# Residual electrons under a compensating deep acceptor

**What is counted.** A uniform, neutral layer in thermal equilibrium contains a net density $N_D$ of fully ionised shallow donors and a density $N_A>N_D$ of one deep acceptor. An acceptor is either empty and neutral, with degeneracy $g_0$, or occupied by one electron and negative, with degeneracy $g_1$. We write $g=g_0/g_1$. Its level lies at a temperature-independent depth $\Delta=E_c-E_A$ below the conduction-band edge. The centres do not interact, and the valence band stays full until holes are admitted below. With every donated electron on an acceptor, a density $D=N_A-N_D$ of acceptors remains empty. The general statement for the free-electron density is

$$n\simeq n_*=gN_c\,\frac{N_D}{N_A-N_D}\,e^{-\Delta/kT},\qquad n\ll N_D,\ D. \tag{1}$$

**Why two levels suffice.** Take a parabolic band of mass $m_c$ with Boltzmann statistics, which requires $n\ll N_c$. With energies measured from $E_A$, the Boltzmann factors of the band states in a volume $V$ sum to

$$z=VN_c\,e^{-\Delta/kT},\qquad N_c=2\left(\frac{m_ckT}{2\pi\hbar^2}\right)^{3/2}.$$

The band therefore acts as one level at $E_c$ with $VN_c$ states, spin included. Define $K=gN_ce^{-\Delta/kT}$, so that $gz=KV$ and $n_*=KN_D/D$.

**The smallest cell has one electron.** Enclose one donor and $M\ge2$ acceptors, so that $V=1/N_D$ and $M=N_A/N_D$. The states with the electron on an acceptor have total weight $Mg_1g_0^{M-1}$. Those with the electron in the band have weight $zg_0^M$. The probability $P$ of the second kind and the mean density are

$$P=\frac{gz}{M+gz},\qquad n_{\rm cell}=\frac PV=\frac{KN_D}{N_A+K}. \tag{2}$$

For $K\ll N_A$ this is $gN_c(N_D/N_A)e^{-\Delta/kT}$, which already contains the full depth and the factor $g$. The ratio is empty over occupied because emission turns an occupied centre into an empty one. The denominator is $N_A$ where (1) has $D$: the emitted electron can return to $M$ empty sites, the $M-1$ left by the doping and the one it vacated.

**How the denominator becomes $N_A-N_D$.** Enlarge the cell to $N$ electrons and $M$ acceptors at the same densities. The states with $j$ electrons in the band have weight

$$W_j=\binom{M}{N-j}g_1^{N-j}g_0^{M-N+j}\,\frac{z^j}{j!},$$

so that

$$\frac{W_{j+1}}{W_j}=\frac{gz\,(N-j)}{(j+1)(M-N+j+1)}. \tag{3}$$

When $W_1/W_0\ll1$, the mean of $j$ is $W_1/W_0$ to leading order, and

$$\frac{n_{\rm cell}}{n_*}=\frac{M-N}{M-N+1}. \tag{4}$$

The vacated site is the added 1, and it drops out as the cell grows.

**The bulk limit is a quadratic.** The ratio (3) falls with $j$, so the weights have a single peak. As $V\to\infty$, the density $n=j/V$ concentrates where the ratio equals 1:

$$n(D+n)=K(N_D-n). \tag{5}$$

The positive root is

$$n=\frac{2KN_D}{D+K+\sqrt{(D+K)^2+4KN_D}}. \tag{6}$$

**Why there are two conditions on $n$.** Dividing (5) by $Dn_*=KN_D$ and rearranging gives

$$\frac{n}{n_*}=\frac{1-n/N_D}{1+n/D}.$$

The condition $n\ll N_D$ keeps the number of occupied acceptors fixed, and $n\ll D$ keeps the number of empty ones fixed. The right side is below 1, so $n<n_*$. Since $(1-a)/(1+b)>1-a-b$ for positive $a$ and $b$,

$$0<1-\frac{n}{n_*}<n_*\left(\frac1{N_D}+\frac1D\right). \tag{7}$$

The accuracy of (1) in the two-level model can thus be checked from $n_*$ itself.

**Where the Fermi level sits.** An acceptor in contact with an electron reservoir is occupied with probability

$$f=\frac{1}{1+g\,e^{(E_A-E_F)/kT}}.$$

With $n=N_ce^{(E_F-E_c)/kT}$ this reads $f/(1-f)=n/K$, and neutrality, $n+N_Af=N_D$, reproduces (5). Under the conditions of (1), $f\simeq N_D/N_A$ and

$$E_F\simeq E_A+kT\ln\frac{gN_D}{D}. \tag{8}$$

**Full depth or half depth.** Define the activation energy as $E_{\rm act}=kT^2\,d\ln n/dT$. Differentiating the logarithm of (5), with $K\propto T^{3/2}e^{-\Delta/kT}$, gives

$$E_{\rm act}=s\left(\Delta+\tfrac32kT\right),\qquad \frac1s=1+\frac{n}{D+n}+\frac{n}{N_D-n}. \tag{9}$$

Under the conditions of (1), $s\to1$. The full depth $\Delta$ is then the activation energy of $n/T^{3/2}$, and that of $n$ itself is larger by $\tfrac32kT$.

In the limiting case $N_A=N_D$, each empty acceptor has been created by an emitted electron. For $n\ll N_D$, equation (5) then gives $n\simeq\sqrt{KN_D}$ and $s\to\tfrac12$. The full depth appears in (1) because the doping, through $D$, fixes the number of empty sites.

**A very deep level needs a condition on holes.** Admit a nondegenerate valence band a gap $E_g$ below $E_c$, with effective density of states $N_v$ formed like $N_c$ from a mass $m_v$. The law of mass action, $np=N_cN_ve^{-E_g/kT}$, assigns to $n_*$ the hole density

$$p_*=\frac{N_v}{g}\,\frac{D}{N_D}\,e^{-(E_g-\Delta)/kT}. \tag{10}$$

Neutrality becomes $N_Af=N_D+x$ with $x=p-n$, and $f/(1-f)=n/K$ gives

$$\frac{n}{n_*}=\frac{1+x/N_D}{1-x/D}.$$

Raising $x$ raises $n$ and lowers $p$, so the self-consistent $x$ lies between 0 and $p_*-n_*$. For $n_*<p_*<D$ it follows that

$$0<\frac{n}{n_*}-1<\delta,\qquad \delta=\frac{p_*\,(1/N_D+1/D)}{1-p_*/D}. \tag{11}$$

Equation (1) therefore holds when both $n_*$ and $p_*$ are much smaller than $N_D$ and $D$, even if holes outnumber electrons.

**Numbers for a blocking layer.** A model of a magnesium-doped Ga₂O₃ layer is given these assumed parameters: $N_D$ = 2 × 10¹⁷ cm⁻³, $N_A$ = 10¹⁸ cm⁻³, $g$ = 2, $\Delta$ = 3.0 eV, $E_g$ = 4.8 eV, and masses $m_c$ and $m_v$ of 0.3 and 3 free-electron masses. The results belong to this model and are not data on the material.

| $T$ (K) | $n_*$ (cm⁻³) | $p_*$ (cm⁻³) | $\delta$ | $\Delta+\tfrac32kT$ (eV) |
|---|---|---|---|---|
| 300 | 8.2 × 10⁻³³ | 1.5 × 10⁻¹⁰ | 9.4 × 10⁻²⁸ | 3.039 |
| 600 | 3.7 × 10⁻⁷ | 5.6 × 10⁵ | 3.5 × 10⁻¹² | 3.078 |
| 1000 | 9500 | 1.3 × 10¹² | 8.4 × 10⁻⁶ | 3.129 |

The assumed level lies below midgap, and holes outnumber electrons in every row. Nevertheless (1) gives the electron density to within the relative error $\delta$. At 300 K, equation (8) puts the Fermi level 17.9 meV below $E_A$.

**The small model against the general statement.** These densities correspond to 5 acceptors per donor. By (4), cells with 1, 10 and 100 electrons give $n_{\rm cell}/n_*$ = 0.800, 0.976 and 0.998. By (7), the bulk root (6) differs from (1) by a fraction below 6.0 × 10⁻¹⁴ at 1000 K.

Lowering $N_A$ to $N_D$ in the two-level model at 600 K raises $n$ to 5.4 × 10⁵ cm⁻³ and halves the activation energy, to 1.539 eV.

Keeping the original densities and assuming instead a depth of 0.3 eV shows (1) departing from (6). At 600 K, equation (1) gives 1.76 × 10¹⁶ cm⁻³ and (6) gives 1.59 × 10¹⁶ cm⁻³, with $s$ = 0.904. The relative shortfall is 0.0974, within the bound of 0.110 from (7).

Over what range of depths does (1) hold? The plot shows $n/n_*$ against $\Delta$ at 600 K, with the other parameters unchanged: the bulk density with holes admitted follows (1) across most of the gap, falling below it with (6) for a shallow level, where $n_*$ approaches $N_D$, and rising above it only far past midgap, where $p_*$ approaches $N_D$. The one-electron cell has the same dependence on depth as (1) once $K\ll N_A$, but stays lower by the factor $D/N_A$ = 0.800.

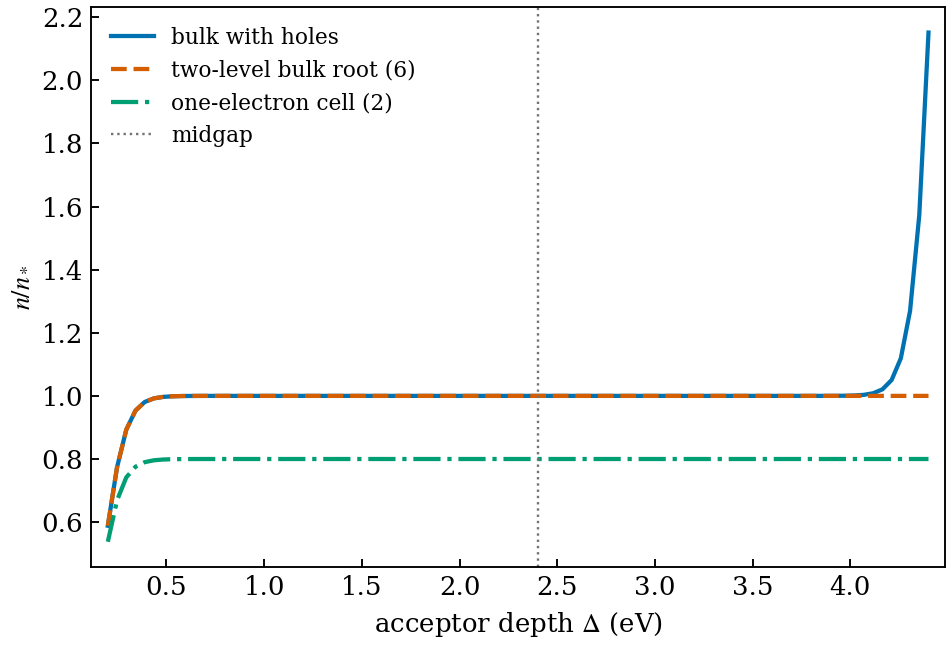

**What maintains neutrality with so few carriers.** A potential $\phi$ shifts the level by $-q\phi$, where $q$ is the elementary charge. For $|q\phi|\ll kT$, the equilibrium occupation of the acceptors gives a net charge density $-q^2N_Af(1-f)\phi/kT$, where $N_Af(1-f)\simeq N_DD/N_A$. When $n$ and $p$ are much smaller than this density, Poisson's equation with relative permittivity $\varepsilon$ becomes $\phi''=\phi/L^2$, with

$$L=\sqrt{\frac{\varepsilon\varepsilon_0kT\,N_A}{q^2N_D(N_A-N_D)}}.$$

Take the layer normal along $a^*$, for which the compiled room-temperature static dielectric constant of Ga₂O₃ is 10.2 (Gopalan 2020). The model then gives $L$ = 9.54 nm at 300 K. In thermal equilibrium, a boundary potential $\phi_0$ with $|q\phi_0|\ll kT$ falls off with distance $y$ into a semi-infinite layer as $\phi_0e^{-y/L}$.